# Resonant clock: the stiff mid-rail assumption

## Model

- The clock mesh is one lossless capacitance $C$ to ground, at voltage $v(t)=\tfrac V2(1+\cos\omega t)$. Here $V$ is the peak-to-peak swing and $\omega=2\pi f$. Phasors vary as $e^{j\omega t}$.
- An inductance $L$ in series with a resistance $R$ joins the mesh to a grounded reservoir capacitor $C_d$. The reservoir blocks direct current, so its mean voltage is $V/2$.
- $R$ contains all the tank's loss, and $Q=\omega L/R$ at the clock frequency.
- A driver feeds the mesh node in periodic steady state. Its own dissipation is not counted. "Tuned" means that it sees a real admittance.
- Reference: square-wave charging draws a charge $CV$ from a supply $V$ once per period, so $P_{\rm sq}=fCV^2$.

## Where the assumption enters

The driver sees

$$Y=j\omega C+\frac1{R+jX},\qquad X=\omega L-\frac1{\omega C_d}.$$

Tuning, $\operatorname{Im}Y=0$, requires

$$\omega C=\frac{X}{R^2+X^2}.\tag{1}$$

The voltage amplitude is $V/2$, so the mean power is

$$P=\frac{V^2}{8}\,\frac{R}{R^2+X^2}=\frac{\omega CV^2}{8}\,\frac RX.\tag{2}$$

**Assumption:** the reservoir is stiff, $C_d\to\infty$. Then $X=\omega L$, hence $R/X=1/Q$, and

$$P_0=\frac{\pi fCV^2}{4Q},\qquad \frac{P_0}{P_{\rm sq}}=\frac{\pi}{4Q}.$$

## Dropping it

Keep $f$, $C$, $V$ and $Q$ fixed, and retune $L$ for finite $C_d$. Define

$$\kappa=\frac C{C_d},\qquad \rho=\frac{\omega L}{X}.$$

Now $R/X=\rho/Q$, so (2) and (1) become

$$P=\rho P_0,\qquad \frac1X=\omega C\left(1+\frac{\rho^2}{Q^2}\right).$$

Divide $\omega L=X+1/(\omega C_d)$ by $X$:

$$\rho=1+\kappa\left(1+\frac{\rho^2}{Q^2}\right).\tag{3}$$

A real solution needs $Q^2\ge4\kappa(1+\kappa)$. The root that tends to 1 as $\kappa\to0$ is

$$\rho=\frac{2(1+\kappa)}{1+\sqrt{1-4\kappa(1+\kappa)/Q^2}}.\tag{4}$$

Iterating (3) from $\rho=1$ gives

$$\boxed{\frac{P}{P_{\rm sq}}=\frac{\pi}{4Q}\left[1+\left(1+\frac1{Q^2}\right)\kappa+\frac2{Q^2}\left(1+\frac1{Q^2}\right)\kappa^2+O(\kappa^3)\right]}$$

The first correction is the term linear in $\kappa$. It is positive: the reservoir cancels part of the inductor's reactance but none of its resistance. Its relative size tends to $C/C_d$ as $Q\to\infty$, so raising $Q$ does not remove it.

The tuned inductance $\rho X/\omega$ and the reservoir's peak-to-peak ripple $V/(\omega C_d|R+jX|)$ are

$$L=\frac{\rho}{\omega^2C\,(1+\rho^2/Q^2)},\qquad V_d=\kappa V\sqrt{1+\frac{\rho^2}{Q^2}}.$$

## Size in a 4 GHz mesh

Take a model processor mesh sector served by one on-chip spiral. Assumed parameters: $C$ = 5 pF, $C_d$ = 25 pF, $Q$ = 5 and $V$ = 1 V. Then $\kappa$ = 0.20 and $P_{\rm sq}$ = 20 mW.

| Quantity | Stiff reservoir | Finite reservoir, from (4) |
|---|---|---|
| $L$ (nH) | 0.304 | 0.362 |
| $R$ (Ω) | 1.53 | 1.82 |
| $V_d$ (V) | 0 | 0.206 |
| $P$ (mW) | 3.14 | 3.81 |
| Advantage $P_{\rm sq}/P$ | 6.37 | 5.25 |

The first correction adds 20.8% to $P_0$, and the second-order term adds 0.3%. The full root (4) gives an excess of 21.2%.

By (4), $\rho$ increases with $\kappa$. Setting $\rho=1+\delta$ in (3) therefore gives the smallest reservoir that holds the excess to a fraction $\delta$ on this root:

$$C_d=\frac C\delta\left[1+\frac{(1+\delta)^2}{Q^2}\right].$$

For $\delta$ = 0.05, the model sector needs 104 pF, or 20.9 times its clock capacitance.

The power climbs above the stiff-reservoir value $P_0$ as the reservoir shrinks, and the first correction follows the full root (4) closely until $C_d$ becomes comparable to $C$, where it underestimates the loss. The curves show $P$ against $C_d$ at fixed $f$ = 4 GHz, $C$ = 5 pF, $Q$ = 5 and $V$ = 1 V, with $L$ retuned at each point. Vertical lines mark the model sector's 25 pF and the 104 pF that holds the excess to $\delta$ = 0.05.

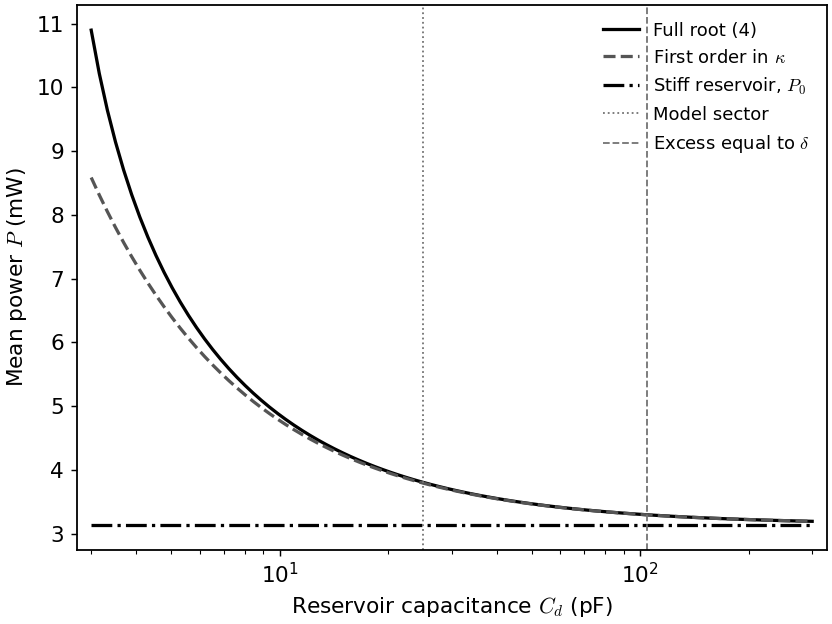

